Dear colleague,

In Onsager's model, the yield of free charge in your photogeneration experiment is the probability that an electron and a hole, born together, escape each other. I shall derive its zero-field value and its initial slope in the field from a chain of four sites, put in numbers for a model oxide, and compare the chain with the solution of the full diffusion problem.

## The premises and the claim

Take one pair in an unbounded, uniform dielectric of relative permittivity $\varepsilon_r$ at temperature $T$. I use SI units with $e>0$. The vector $\mathbf r$ points from the electron to the hole. The uniform field $F$ inside the dielectric points along $z$, and $z=r\cos\theta$. The potential energy $U$ then has the Boltzmann weight

$$
w=e^{-U/k_BT}=\exp\left(\frac{r_c}{r}+fz\right),\qquad
r_c=\frac{e^2}{4\pi\varepsilon_0\varepsilon_r k_BT},\qquad f=\frac{eF}{k_BT}.
$$

The Onsager radius $r_c$ is the distance at which the Coulomb binding energy equals $k_BT$. The separation performs overdamped diffusion with a constant coefficient $D$, and the mobility obeys the Einstein relation. The pair recombines when $r$ reaches zero, which defines a point sink. It is born at a distance $r_0$, independent of $F$, with all directions equally likely.

Let $\varphi(\mathbf r)$ be the probability of escape from $\mathbf r$. It equals its own mean after a short step of the motion, so it obeys the backward equation

$$
\nabla^2\varphi+\nabla\ln w\cdot\nabla\varphi=\frac1w\nabla\cdot(w\nabla\varphi)=0, \tag{1}
$$

with $\varphi\to0$ at the origin and $\varphi\to1$ at infinity. The factor $D$ has dropped out. The yield is $Y=\langle\varphi\rangle$ at $r=r_0$, where the brackets denote the average over directions. The statement to be shown is

$$
Y=e^{-r_c/r_0}\left[1+SF+O(F^2)\right],\qquad S=\frac{e\,r_c}{2k_BT}. \tag{2}
$$

Its slope-to-intercept ratio $S$ contains neither $r_0$ nor $D$.

## A chain of four sites

To compare two birth radii we need two interior sites, and to describe the two fates of the pair we need two absorbing ends. Site 0 is therefore the recombined pair, sites 1 and 2 are spheres of radii $r_1<r_2$, and site 3 is the escaped pair. Three links with positive, dimensionless resistances $\rho_1,\rho_2,\rho_3$ join the sites in this order. From an interior site the pair hops along one of the two adjoining links, with a probability proportional to the inverse resistance of that link.

The escape probability at an interior site is the mean of the values at its neighbours, weighted with the hopping probabilities. With $\varphi_0=0$ and $\varphi_3=1$, these two backward equations say that one current $j$ passes through all three links:

$$
\frac{\varphi_1}{\rho_1}=\frac{\varphi_2-\varphi_1}{\rho_2}=\frac{1-\varphi_2}{\rho_3}=j. \tag{3}
$$

The three numerators add up to one, so the solution is

$$
j=\frac1{\rho_1+\rho_2+\rho_3},\qquad \varphi_1=j\rho_1,\qquad \varphi_2=j(\rho_1+\rho_2). \tag{4}
$$

The escape probability is the resistance between the sink and the birth site, divided by the total resistance. A change of the outer link $\rho_3$ acts through $j$, and so multiplies $\varphi_1$ and $\varphi_2$ by the same factor. It remains to find the three resistances and to show that a weak field changes the outer one and leaves the other two as they are.

## The links in zero field

By (1) and the divergence theorem, the flux of $w\nabla\varphi$ is the same through every sphere around the sink. I normalise it as

$$
j=\frac{r^2}{r_c}\left\langle w\,\frac{\partial\varphi}{\partial r}\right\rangle. \tag{5}
$$

In zero field $\varphi$ is isotropic, and (5) gives $d\varphi/dr=j\,r_c\,e^{-r_c/r}/r^2$. Integration between two radii yields $\varphi(r')-\varphi(r)=j\rho(r,r')$, with

$$
\rho(r,r')=\int_r^{r'}\frac{r_c}{x^2}\,e^{-r_c/x}\,dx=e^{-r_c/r'}-e^{-r_c/r}. \tag{6}
$$

This has the form of (3). The chain therefore reproduces the diffusion problem at its sites, for any spacing of the radii, if we choose

$$
\rho_1=p_1,\qquad \rho_2=p_2-p_1,\qquad \rho_3=1-p_2,\qquad p_i=e^{-r_c/r_i}.
$$

These resistances add up to one. Hence $j=1$ and $\varphi_i=e^{-r_c/r_i}$, which is the intercept in (2).

## The links in a weak field

At fixed $r$, expand to first order: $e^{fz}=1+fr\cos\theta$ and $\varphi=\varphi^{(0)}(r)+f\varphi^{(1)}(r,\theta)$. In (5) the cross term $fr\cos\theta\,d\varphi^{(0)}/dr$ averages to zero over directions. The average $\langle\varphi\rangle$ thus obeys the same radial equation as in zero field, with a new value of $j$. If the $\varphi_i$ now stand for averages over the two spheres, the links $\rho_1$ and $\rho_2$ are unchanged to first order.

The third link extends to infinity, where $fr$ is large however weak the field. Cut it at a radius $R>r_2$ with $r_c\ll R\ll1/f$, which is possible when $fr_c\ll1$ and $fr_2\ll1$. Outside $R$, to leading order in $r_c/R$, the Coulomb term drops out of (1) and the sink acts as a point source. The equation $\nabla^2\varphi+f\,\partial_z\varphi=0$ has the point-source solution

$$
1-\varphi=j\,\frac{r_c}{r}\,e^{-f(r+z)/2}.
$$

Inserting it into (5), with $w=e^{fz}$, returns the flux $j$ and so confirms the prefactor. Its average over the sphere $r=R$ gives the resistance from $R$ to infinity:

$$
\frac{1-\langle\varphi\rangle}{j}=\frac{r_c}{R}\,\frac{1-e^{-fR}}{fR}=\frac{r_c}{R}-\frac{fr_c}{2}+\dots
$$

The first term is the zero-field resistance (6) for $R\gg r_c$. The second does not depend on where we made the cut. To first order, the field therefore shortens the outer link by a fixed amount:

$$
\rho_3=1-p_2-\eta,\qquad \eta=\frac{fr_c}{2}=SF. \tag{7}
$$

The total resistance becomes $1-\eta$, and (4) gives

$$
\varphi_i=\frac{p_i}{1-\eta}=p_i\left[1+\eta+O(\eta^2)\right],\qquad i=1,2. \tag{8}
$$

This is (2) at both birth radii. The ratio of slope to intercept is common to them because the change made by the field lies outside both spheres.

We can also say how far outside it lies. By (6), a collecting sphere of radius $L\gg r_c$ in zero field would remove the resistance $r_c/L$ to leading order. A weak field thus has the same effect on the yield as a collector at $L=2k_BT/eF$. The premise of an unbounded dielectric enters the slope on this length scale.

## Numbers for a model oxide

Take a model oxide with an assumed permittivity $\varepsilon_r$ = 4 and assumed birth radii $r_1$ = 4 nm and $r_2$ = 10 nm, at $T$ = 300 K. All the numbers below belong to this model. The Onsager radius is 13.9 nm, and $S$ = 0.0269 cm/kV.

The zero-field links are $\rho_1$ = 0.0308, $\rho_2$ = 0.218 and $\rho_3$ = 0.752. The pair hops outward from site 1 with probability $P_1=\rho_1/(\rho_1+\rho_2)$ = 0.124, and from site 2 with probability $P_2=\rho_2/(\rho_2+\rho_3)$ = 0.225. Summing over any number of returns from site 2 to site 1 gives

$$
\varphi_1=\frac{P_1P_2}{1-P_1(1-P_2)},
$$

which equals 0.0308, in agreement with $p_1$. For the outer birth site, $\varphi_2$ = 0.248.

A field of 2 kV/cm gives $\eta$ = 0.0539 and lowers $\rho_3$ to 0.698. To first order the two yields rise to 0.0324 and 0.262. They differ by a factor of 8.07, yet each has gained 5.39 per cent. The equivalent collector lies at $L$ = 259 nm.

## The general solution

The full problem can be solved without the cut at $R$, which provides an independent check of (7). Introduce

$$
A=\frac{r_c}{r},\qquad B=\frac{f(r+z)}{2},\qquad G(x)=I_0(2\sqrt x)=\sum_{n=0}^\infty\frac{x^n}{(n!)^2},
$$

where $I_n$ denotes a modified Bessel function. The series shows that $xG''+G'=G$. Onsager's solution can be written as

$$
\varphi=e^{-B}\int_A^\infty e^{-s}\,G(Bs)\,ds. \tag{9}
$$

To verify it, apply the chain rule to (1). With subscripts for partial derivatives, the equation becomes

$$
\frac{A}{r^2}\Big[A\varphi_{AA}-2B\varphi_{AB}+(A-2B)\varphi_A-B\varphi_B\Big]
+\frac fr\Big[B\varphi_{BB}+(1+B)\varphi_B+A\varphi_A\Big]=0.
$$

The first derivatives of (9) are

$$
\varphi_A=-e^{-A-B}G(AB),\qquad \varphi_B=A\,e^{-A-B}G'(AB). \tag{10}
$$

The second of these follows because the $B$ derivative of $e^{-B-s}G(Bs)$ equals the $s$ derivative of $-s\,e^{-B-s}G'(Bs)$. When (10) is inserted, the terms of the first bracket cancel. The second bracket becomes $A\,e^{-A-B}(xG''+G'-G)$ with $x=AB$, and vanishes too.

At the origin $A\to\infty$ and $B\to0$, so $\varphi\to0$. Integration term by term gives $\varphi=1$ at $A=0$. Since $G(Bs)\le e^{2\sqrt{Bs}}\le e^{B+s}$, we have $0\le1-\varphi\le A$, and $\varphi\to1$ at infinity in every direction. By the optional stopping theorem, a bounded solution of (1) with these boundary values is the escape probability.

At $B=0$, (9) equals $e^{-A}$. Expanding $\varphi_B$ in powers of $B$ and integrating from there gives

$$
\varphi=e^{-A}\left[1+AB+\tfrac14A(A-2)B^2+\dots\right].
$$

For random directions, $B$ is uniformly distributed between $0$ and $fr_0$. Its mean is $fr_0/2$ and its mean square is $f^2r_0^2/3$, so that

$$
Y=e^{-r_c/r_0}\left[1+\eta+\frac13\left(1-\frac{2r_0}{r_c}\right)\eta^2+O(\eta^3)\right]. \tag{11}
$$

The chain has the same intercept and the same slope. Its outer link was built to first order, so its prediction is the linear term of (8). The birth radius enters the relative gain at second order, where (11) curves upward for $r_0<r_c/2$ and downward for $r_0>r_c/2$.

For a field of any strength, integrate $\varphi_B$ from (10), average over $B$, and substitute $B=fr_0t^2$ in the remaining integral. The result is

$$
\frac{Y(F)}{Y(0)}=1+2\sqrt{2\eta}\int_0^1(1-t^2)\,e^{-fr_0t^2}\,I_1\!\left(2t\sqrt{2\eta}\right)dt. \tag{12}
$$

The table compares this ratio with the chain for the model oxide.

| $F$ (kV/cm) | Chain, $1+\eta$ | Eq. (12) at $r_1$ | Eq. (12) at $r_2$ |
|---|---|---|---|
| 2 | 1.0539 | 1.0543 | 1.0534 |
| 5 | 1.1347 | 1.1372 | 1.1320 |
| 10 | 1.2693 | 1.2794 | 1.2586 |
| 20 | 1.5386 | 1.5778 | 1.4954 |

The two radii lie on opposite sides of $r_c/2$, and at each of these fields the chain's value lies between the two full results.

The two full solutions leave zero field along the chain's straight line $1+\eta$, with the common slope $S$, and then bend away from it, upward for $r_1$ = 4 nm and downward for $r_2$ = 10 nm. The figure plots $Y(F)/Y(0)$ from (12) against the field for the model oxide, with $\varepsilon_r$ = 4 and $T$ = 300 K held fixed.

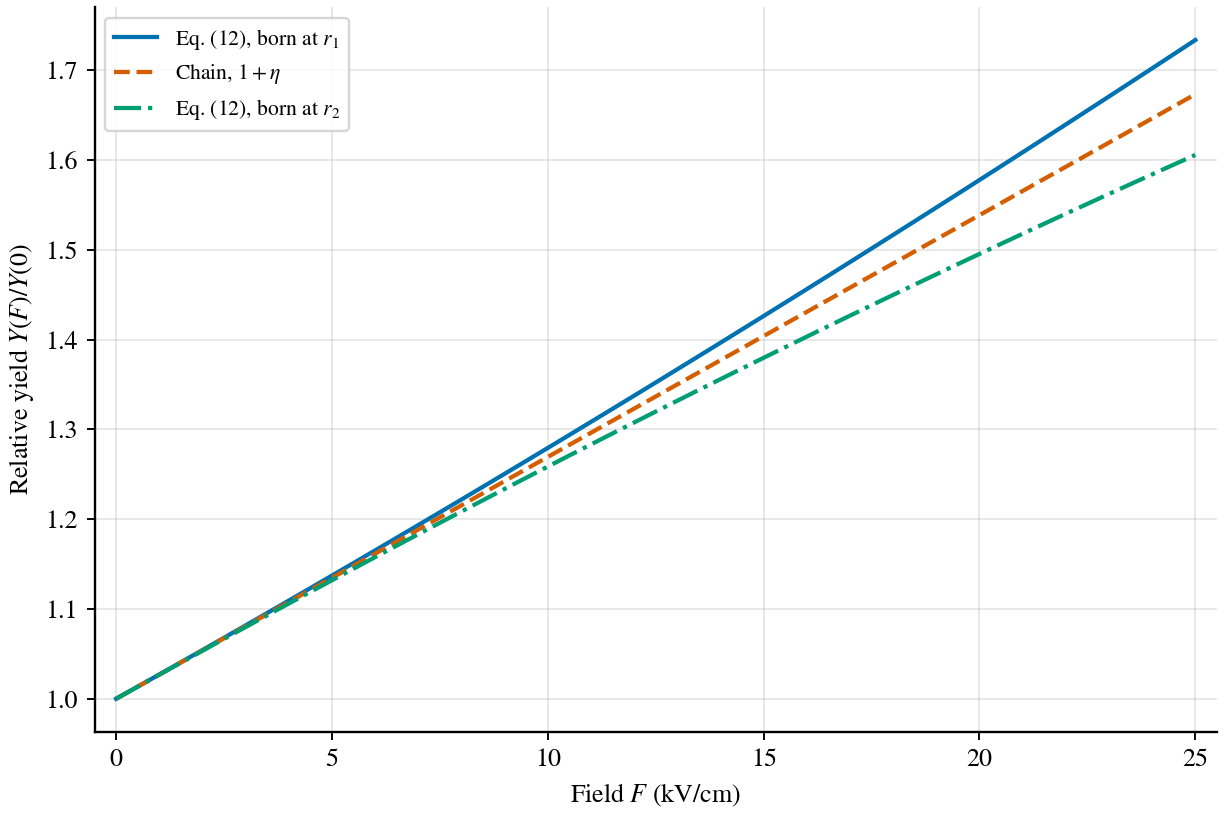

## What follows for your measurement

Suppose that you collect every escaped pair, and that the number of pairs created and their distribution over a finite range of birth radii are independent of $F$. Averaging (2) over that distribution changes the intercept and leaves the factor $1+SF$ intact. The collected charge $Q$ then obeys

$$
\frac1{Q(0)}\left.\frac{dQ}{dF}\right|_{F\to0^+}=S=\frac{e^3}{8\pi\varepsilon_0\varepsilon_r(k_BT)^2}.
$$

You can test this relation without knowing the number of pairs, their birth radii or their mobility. It requires $S\varepsilon_rT^2$ to be a constant.

The slope meant here is the tangent at zero field. By (11), a chord drawn from zero to $F$ differs from it by the fraction $\eta(1-2r_0/r_c)/3$ to leading order. For a chord ending at 10 kV/cm, (12) puts the apparent $S$ too high by 3.7 per cent for pairs born at $r_1$, and too low by 4.0 per cent for pairs born at $r_2$.

Finally, the chain shows what the premise of a point sink contributes. An absorbing sphere of radius $a<r_1$ removes $e^{-r_c/a}$ from $\rho_1$, by (6), and leaves the other links unchanged. Equation (4) then gives, to first order in the field,

$$
\varphi_i=\frac{p_i-e^{-r_c/a}}{1-e^{-r_c/a}}\left[1+\frac{SF}{1-e^{-r_c/a}}\right].
$$

For an assumed $a$ = 2 nm, the slope-to-intercept ratio exceeds $S$ by 0.095 per cent. It now depends on the size of the sink, but it is still the same for both birth radii.

With best regards